# The Maier–Saupe transition of a biquadratic magnet

## From the Hamiltonian to a free energy

**Student:** Maier–Saupe theory puts each molecule in a potential $-AS\,P_2(\cos\theta)$ and then calculates $S$ from that same potential. Where does the potential come from, and why should it describe a magnet?

**Lecturer:** We will derive it from a Hamiltonian, with one spin in the place of each molecule. Take $N$ classical spins, unit vectors $\mathbf n_i$, on a rigid periodic lattice in which every site has $z$ nearest neighbours. The temperature is $T>0$, and $k$ is Boltzmann's constant. There is no applied field, no single-site anisotropy and no bilinear exchange. The interaction is the biquadratic exchange

$$H_0=-K\sum_{\langle ij\rangle}(\mathbf n_i\cdot\mathbf n_j)^2,\qquad K>0,$$

with each of the $Nz/2$ bonds counted once. The Legendre polynomial $P_2(c)=(3c^2-1)/2$ gives $c^2=\tfrac23P_2(c)+\tfrac13$. Dropping the constant, we have

$$H=-\frac Az\sum_{\langle ij\rangle}P_2(\mathbf n_i\cdot\mathbf n_j),\qquad A=\tfrac23zK. \tag{1}$$

**Student:** But reversing any one spin leaves that energy unchanged, so the thermal average of every spin vanishes. What is left to order?

**Lecturer:** The axis along which the spin lies. With $\alpha$ and $\beta$ labelling the three Cartesian components, define the symmetric traceless quadrupole tensor

$$q_{\alpha\beta}=\tfrac12(3n_\alpha n_\beta-\delta_{\alpha\beta}),$$

and call its average $Q$. A state with $\langle\mathbf n\rangle=0$ and $Q\ne0$ is what we mean by pure quadrupolar order. For two spins with $\mathbf n_i\cdot\mathbf n_j=c$, multiplying out gives

$$\operatorname{tr}(q_iq_j)=\tfrac14(9c^2-3-3+3)=\tfrac32P_2(c). \tag{2}$$

The bond energy is therefore bilinear in the two quadrupoles.

**Student:** The spins are still coupled. What do you assume to separate them?

**Lecturer:** I use the Gibbs–Bogoliubov inequality: for any normalised trial density $W$ of the whole system, the free energy is at most $\langle H\rangle_W+kT\langle\ln W\rangle_W$. Our mean-field premise is to take $W$ as a product of single-site densities $\rho_i(\mathbf n_i)$ and to adopt the lowest resulting bound as the free energy. Each density is normalised with the measure $d\mu=d\Omega/4\pi$, where $d\Omega$ is the element of solid angle, so the isotropic density is $\rho=1$.

In a product state the average of $\operatorname{tr}(q_iq_j)$ is $\operatorname{tr}(Q_iQ_j)$. By (1) and (2), a bond then has the mean energy $-\tfrac23(A/z)\operatorname{tr}(Q_iQ_j)$.

**Student:** And next you will give all sites the same density. A staggered pattern might do better.

**Lecturer:** It cannot. Since $\operatorname{tr}(Q_i-Q_j)^2\ge0$,

$$\operatorname{tr}(Q_iQ_j)\le\tfrac12\left(\operatorname{tr}Q_i^2+\operatorname{tr}Q_j^2\right).$$

Each site belongs to $z$ bonds, so the trial free energy is at least $\sum_i f[\rho_i]$, where

$$f[\rho]=-\frac A3\operatorname{tr}Q^2+kT\int\rho\ln\rho\,d\mu. \tag{3}$$

Equality holds when all sites have the same density. The best product therefore repeats the density that minimises $f$, and $f$ is the free energy per spin. The isotropic state has $f=0$.

## The single-spin potential

**Lecturer:** Now vary $\rho$ in (3), with a Lagrange multiplier for its normalisation. Because $\delta Q=\int q\,\delta\rho\,d\mu$, stationarity requires

$$-\tfrac23A\operatorname{tr}(Qq)+kT(\ln\rho+1)=\text{constant}.$$

As $Q$ is traceless, $\operatorname{tr}(Qq)=\tfrac32\,\mathbf n\cdot Q\mathbf n$. Thus $\rho$ is a Boltzmann distribution in the potential $U=-A\,\mathbf n\cdot Q\mathbf n$. Introduce the reduced temperature $t=kT/A$ and choose the principal axes of $Q$ as coordinates. Then

$$\rho\propto\exp\Big(\sum_\alpha\lambda_\alpha n_\alpha^2\Big),\qquad \lambda_\alpha=\frac{Q_{\alpha\alpha}}{t}=\frac{3\langle n_\alpha^2\rangle-1}{2t}. \tag{4}$$

This density is even in $\mathbf n$, so every stationary state has zero magnetisation.

**Student:** A traceless symmetric tensor has two independent eigenvalues, and the Maier–Saupe potential has one order parameter. Are you going to assume the second one away?

**Lecturer:** We can prove that two eigenvalues coincide. Let $\varphi$ be the azimuth about axis 3, so that $\partial_\varphi n_1=-n_2$ and $\partial_\varphi n_2=n_1$. For any density of the exponential form in (4), self-consistent or not,

$$\partial_\varphi(n_1n_2\rho)=\left[n_1^2-n_2^2-2(\lambda_1-\lambda_2)n_1^2n_2^2\right]\rho.$$

The left side integrates to zero over a full turn. Hence

$$\langle n_1^2-n_2^2\rangle=2(\lambda_1-\lambda_2)\langle n_1^2n_2^2\rangle, \tag{5}$$

and likewise for the other two pairs of axes.

Suppose that a self-consistent state had three different $\lambda_\alpha$. Equation (4) says that $\langle n_1^2-n_2^2\rangle=\tfrac23t(\lambda_1-\lambda_2)$, so (5) would give $\langle n_1^2n_2^2\rangle=t/3$. The same argument would give $\langle n_1^2n_3^2\rangle=t/3$, and therefore $\langle n_1^2(n_2^2-n_3^2)\rangle=0$.

**Student:** Why shouldn't that average vanish? The quantity takes both signs.

**Lecturer:** Add to the integral its image under the exchange of $n_2$ and $n_3$. The average is then a positive multiple of

$$\int n_1^2(n_2^2-n_3^2)\,e^{\lambda_1n_1^2}\left[e^{\lambda_2n_2^2+\lambda_3n_3^2}-e^{\lambda_3n_2^2+\lambda_2n_3^2}\right]d\mu.$$

The two exponents in the bracket differ by $(\lambda_2-\lambda_3)(n_2^2-n_3^2)$. The whole integrand therefore has the sign of $\lambda_2-\lambda_3$ almost everywhere, and the integral cannot vanish. This contradiction shows that every stationary state is isotropic or uniaxial.

Call the symmetry axis 3, let $\theta$ be the angle from it, and abbreviate $u=\cos\theta$ and $P=P_2(u)$. With $S=\langle P\rangle$ we have $Q=\operatorname{diag}(-S/2,-S/2,S)$, and

$$U=-AS\left[u^2-\tfrac12(1-u^2)\right]=-AS\,P_2(\cos\theta). \tag{6}$$

That is the potential you asked about. Positive $S$ means that the spins favour the axis, and negative $S$ that they favour the plane perpendicular to it.

## One order parameter

**Lecturer:** All stationary densities now belong to the family $\rho_x=e^{xP}/Z(x)$ with real $x$. Since $P$ is even in $u$, we can define

$$Z(x)=\int_0^1e^{xP}\,du,\qquad m(x)=\frac{Z'(x)}{Z(x)}=\langle P\rangle, \tag{7}$$

where a prime means $d/dx$. The derivative $m'=\langle P^2\rangle-\langle P\rangle^2$ is a variance and is positive. So $m$ rises monotonically from $-\tfrac12$ to $1$, and each $S=m(x)$ in that interval fixes one $x$.

Insert $\operatorname{tr}Q^2=\tfrac32S^2$ and $\ln\rho_x=xP-\ln Z$ into (3):

$$\frac fA=-\tfrac12S^2+t\,(xS-\ln Z). \tag{8}$$

The derivative of $xS-\ln Z$ with respect to $S$ is $x$, because the terms containing $dx/dS$ cancel by (7). Therefore

$$\frac{df}{dS}=A(tx-S),\qquad \frac{d^2f}{dS^2}=A\left(\frac t{m'}-1\right). \tag{9}$$

The first derivative vanishes when $x=S/t$, which gives the self-consistency equation $S=m(S/t)$.

**Student:** For one spin in the potential (6) I would have written $f=-kT\ln Z$. Your expression is different.

**Lecturer:** Put $tx=S$ into (8) and you find $f=\tfrac12AS^2-kT\ln Z$. The mean of $U$ is $-AS^2$, but summing $U$ over all sites counts each bond from both ends. The energy per spin is $-\tfrac12AS^2$, and the extra term removes the double counting.

**Student:** Then let me find the transition by expanding in $S$ and seeing where the isotropic state gives way.

**Lecturer:** Integrating polynomials over $0\le u\le1$ gives the isotropic moments $\langle P\rangle=0$, $\langle P^2\rangle=\tfrac15$ and $\langle P^3\rangle=\tfrac2{35}$. Consequently

$$\ln Z=\frac15\frac{x^2}{2!}+\frac2{35}\frac{x^3}{3!}+O(x^4),\qquad m=\frac x5+\frac{x^2}{35}+O(x^3).$$

Inverting the second series gives $x=5S-\tfrac{25}7S^2+O(S^3)$. Put that into the first of equations (9) and integrate from $S=0$:

$$\frac fA=\tfrac12(5t-1)S^2-\tfrac{25}{21}\,tS^3+O(S^4). \tag{10}$$

The curvature at $S=0$ is positive above, and negative below, the temperature

$$kT_-=\frac A5. \tag{11}$$

**Student:** So that is the transition temperature.

**Lecturer:** Look at the cubic term. At $t=\tfrac15$ it makes $f$ negative for a small positive $S$. By continuity, $f$ at that same $S$ is still negative at a slightly higher temperature. The isotropic state has thus ceased to be the global minimum while its curvature is still positive.

We call a state metastable if it is a local minimum of $f$ but not the global one, and we define the limits of supercooling and superheating as the temperatures at which such a minimum is lost. Equation (11) is the limit of supercooling. To locate the transition we need the ordered solutions at finite $S$.

## The ordered solutions

**Student:** The equation $S=m(S/t)$ is transcendental. How will you know that you have found all its solutions?

**Lecturer:** Use $x$ as the parameter. The isotropic solution $x=0$ exists at every temperature, and any other solution satisfies

$$t=\tau(x)\equiv\frac{m(x)}x.$$

Apply (5) to axes 3 and 1 for the density $\rho_x$. There $\lambda_3-\lambda_1=\tfrac32x$, and averaging over the azimuth gives $\langle n_3^2-n_1^2\rangle=m$ and $\langle n_3^2n_1^2\rangle=\tfrac12\langle u^2(1-u^2)\rangle$. With $u^2=(1+2P)/3$, the result is

$$\tau(x)=\tfrac32\langle u^2(1-u^2)\rangle=\tfrac13\langle1+P-2P^2\rangle. \tag{12}$$

So $\tau$ is positive, and it tends to zero as $x\to\pm\infty$ because $m$ is bounded. The series for $m$ gives $\tau(0)=\tfrac15$ and $\tau'(0)=\tfrac1{35}$.

**Student:** It could still have several humps, and each would bring more solutions.

**Lecturer:** Define $g=\tfrac13(1+P-2P^2)-\tau(x)$. Equation (12) says that $\int_0^1g\,e^{xP}du=0$ for every $x$. Differentiating this once and twice gives

$$\tau'=\langle gP\rangle,\qquad \tau''=\langle gP^2\rangle-2\langle P\rangle\,\tau'.$$

Wherever $\tau'=0$, both $\langle g\rangle$ and $\langle gP\rangle$ vanish. Write out one factor of $g$ in $\langle g^2\rangle$, and what remains is $\langle g^2\rangle=-\tfrac23\langle gP^2\rangle$. At such a point, then,

$$\tau''=-\tfrac32\langle g^2\rangle<0.$$

Every stationary point of $\tau$ is a strict maximum. Two maxima would need a minimum between them, so there is a single one. Call its position $x_+$ and its height $t_+$. Since $\tau'(0)>0$, we have $x_+>0$ and $t_+>\tfrac15$.

Above $t_+$ there is no ordered solution. Between $\tfrac15$ and $t_+$ there are two, both with positive $S$. Below $\tfrac15$ there is one with positive $S$ and one with negative $S$.

**Student:** Which of them are minima?

**Lecturer:** From $m=x\tau$ we get $m'=\tau+x\tau'$. On an ordered solution the curvature in (9) therefore becomes

$$\frac{d^2f}{dS^2}=-A\,\frac{x\tau'}{m'}. \tag{13}$$

It is positive for $x>x_+$. It is negative for $0<x<x_+$, so that solution is the barrier between the isotropic state and the ordered minimum.

**Student:** But (13) is also positive for negative $x$, where $\tau'>0$. You have a second ordered phase, with the spins near a plane.

**Lecturer:** Equation (13) tests changes within the family $\rho_x$, and a local minimum has to withstand every change of the density. Replace a stationary $\rho$ by $\rho(1+\eta\psi)$, where $\eta$ is small and $\psi$ is a bounded function with $\langle\psi\rangle=0$. The first-order change of (3) vanishes, and the second-order change is

$$\delta f=\tfrac12kT\eta^2\langle\psi^2\rangle-\frac A3\operatorname{tr}(\delta Q)^2,\qquad \delta Q=\eta\langle\psi q\rangle.$$

Any part of $\psi$ that is uncorrelated with all components of $q$ leaves $Q$ unchanged and raises $f$. Five functions remain:

$$P-S,\qquad n_1n_3,\qquad n_2n_3,\qquad n_1^2-n_2^2,\qquad 2n_1n_2.$$

Their different dependences on $\varphi$ prevent cross terms in $\delta f$. In the isotropic state they are the spherical harmonics of degree two, and rotational symmetry gives them a common stability limit, which is (11).

In an ordered state the first function moves us along $\rho_x$, and (13) covers it. The next two tilt the symmetry axis, which costs nothing because (3) is rotationally invariant. The last two make the state biaxial, and a rotation about the axis turns one into the other.

Take $\psi=n_1^2-n_2^2=(1-u^2)\cos2\varphi$. The azimuthal averages give $\langle\psi^2\rangle=\tfrac12\langle(1-u^2)^2\rangle$ and $\delta Q_{11}=-\delta Q_{22}=\tfrac34\eta\langle\psi^2\rangle$, with the other components zero. Using (12) for $t$,

$$\delta f=\tfrac12A\eta^2\langle\psi^2\rangle\left[t-\tfrac34\langle\psi^2\rangle\right]=\tfrac3{16}A\eta^2\langle\psi^2\rangle\,\big\langle(1-u^2)(5u^2-1)\big\rangle. \tag{14}$$

**Student:** That last polynomial changes sign too. How do you decide the sign of its average?

**Lecturer:** Its unweighted integral over $0\le u\le1$ vanishes. We may therefore subtract from the weight $e^{xP}$ its value at $u^2=\tfrac15$ without changing the weighted integral. The subtracted weight has the sign of $x(5u^2-1)$, so the average has the sign of $x$.

Your state with negative $S$ is unstable to a biaxial distortion. The branch $x>x_+$ is stable, apart from the free rotation of its axis. That branch and the isotropic state are the two candidates for equilibrium.

## Superheating and the transition

**Lecturer:** On heating, the stable ordered solution meets the barrier at $x_+$ and both disappear, so $t_+$ is the limit of superheating. There $\tau'=0$, which means $m'=t$. Equation (12) gives $\langle P^2\rangle=\tfrac12(1+S-3t)$, and subtracting $S^2$ gives $m'$. The condition becomes

$$5t=(1-S)(1+2S),\qquad S=m(x),\quad t=\frac{m(x)}x. \tag{15}$$

To evaluate it, expand $e^{3xu^2/2}$ in (7) and integrate term by term, which gives the series of the confluent hypergeometric function ${}_1F_1$. Also integrate the identity $\partial_u(ue^{xP})=(1+x+2xP)e^{xP}$ from $0$ to $1$, which gives $e^x=Z(1+x+2xm)$. Thus

$$Z=e^{-x/2}\,{}_1F_1\!\left(\tfrac12;\tfrac32;\tfrac32x\right),\qquad m=\frac{e^x/Z-1-x}{2x}. \tag{16}$$

With these expressions, the positive root of (15) is $x_+=1.452$, and

$$kT_+=0.2228\,A,\qquad S_+=0.324. \tag{17}$$

**Student:** Between $T_-$ and $T_+$ you now have two local minima. What picks the transition out of that interval, and could they cross more than once?

**Lecturer:** Equilibrium belongs to the lower free energy. On an ordered solution $S=tx$, and (8) becomes

$$\frac f{kT}=D(x)\equiv\tfrac12x\,m(x)-\ln Z(x).$$

Its derivative is

$$D'=\tfrac12(xm'-m)=\tfrac12x^2\tau'.$$

Starting from $D(0)=0$, the function rises until $x_+$ and falls from there on. For large $x$ the weight concentrates at $P=1$, so $m\to1$ and $(\ln Z)/x\to1$, which makes $D/x\to-\tfrac12$. Hence $D$ has a single positive zero $x_c$, and it lies beyond $x_+$, on the stable branch. It is fixed by

$$\ln Z(x_c)=\tfrac12x_c\,m(x_c). \tag{18}$$

Solving with (16) gives $x_c=1.948$. Then $S_c=m(x_c)$ and $t_c=S_c/x_c$ are

$$S_c=0.429,\qquad kT_c=0.2202\,A. \tag{19}$$

Along the stable branch $x$ grows as the temperature falls. The ordered state therefore has $f<0$ below $T_c$ and $f>0$ between $T_c$ and $T_+$. On cooling through $T_c$, the equilibrium order parameter jumps from zero to $S_c$.

The plot below shows the free energy (8) against $S$ at four equally spaced temperatures, $t=0.2255$, $t_+$, $t_c$ and $t=0.2176$. At the highest the only minimum is the isotropic one; at $T_+$ a horizontal inflection appears at $S_+$, and by $T_c$ it has become a minimum at $S_c$, level with the isotropic state and separated from it by a barrier. At the lowest temperature the ordered minimum lies deeper, while $S=0$ survives as a metastable state.

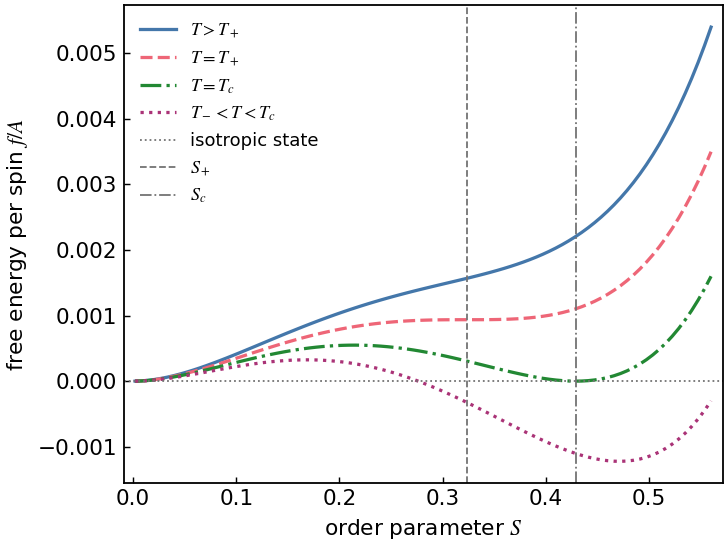

**Student:** To call that first order I want a jump in the entropy. And when you differentiate $f$ with respect to $T$, you must include the temperature dependence of $S$.

**Lecturer:** That contribution is multiplied by $df/dS$, which vanishes on a solution. The explicit temperature dependence of (8) gives the entropy per spin, measured from its isotropic value:

$$s=-k\,(xS-\ln Z).$$

At the transition, (18) replaces $\ln Z$ by $\tfrac12x_cS_c$. The entropy gained on passing from the ordered to the isotropic phase is

$$\Delta s=\tfrac12k\,x_cS_c=\frac{kS_c^2}{2t_c}=0.418\,k. \tag{20}$$

The free energy is continuous and its temperature derivative jumps, so the transition is first order. The latent heat per spin is

$$L=T_c\,\Delta s=\tfrac12AS_c^2, \tag{21}$$

which equals the energy needed to go from $-\tfrac12AS_c^2$ to zero.

For classical unit spins with the Hamiltonian (1), positive $K$, zero field and a product trial density, we have obtained this sequence:

| Temperature | Isotropic state | Ordered state with $S>0$ |
|---|---|---|
| $T<T_-$ | unstable | equilibrium |
| $T_-<T<T_c$ | metastable (supercooled) | equilibrium |
| $T_c<T<T_+$ | equilibrium | metastable (superheated) |
| $T>T_+$ | equilibrium | no solution |

## A numerical illustration

**Student:** Everything so far is in units of $A$. What does it come to for a definite magnet, and what changes at the transition if the magnetisation stays zero?

**Lecturer:** Take a model magnet with an assumed simple cubic lattice, $z=6$, and an assumed biquadratic exchange $K=2$ meV. The numbers that follow are the mean-field results for this model. Equation (1) gives $A=8$ meV.

By (19), the transition lies at $T_c=20.44$ K. By (11), the isotropic phase can be supercooled to $T_-=18.57$ K, and by (17) the ordered phase can be superheated to $T_+=20.69$ K. The supercooling interval, 1.87 K, is wider than the superheating interval, 0.245 K.

Equation (20) gives a molar entropy jump of 3.48 J/(mol K). The latent heat (21) is 0.736 meV per spin, or 71.0 J per mole of spins.

What changes is the mean square of each spin component. In the isotropic phase all three equal $\tfrac13$. In the ordered phase at $T_c$, the component along the axis has $\langle n_3^2\rangle=(1+2S_c)/3=0.619$, and each transverse component has $\langle n_1^2\rangle=\langle n_2^2\rangle=(1-S_c)/3=0.190$. The two directions along the axis remain equally probable, so the magnet acquires a quadrupole moment $S_c=0.429$ per spin while $\langle\mathbf n\rangle$ stays zero.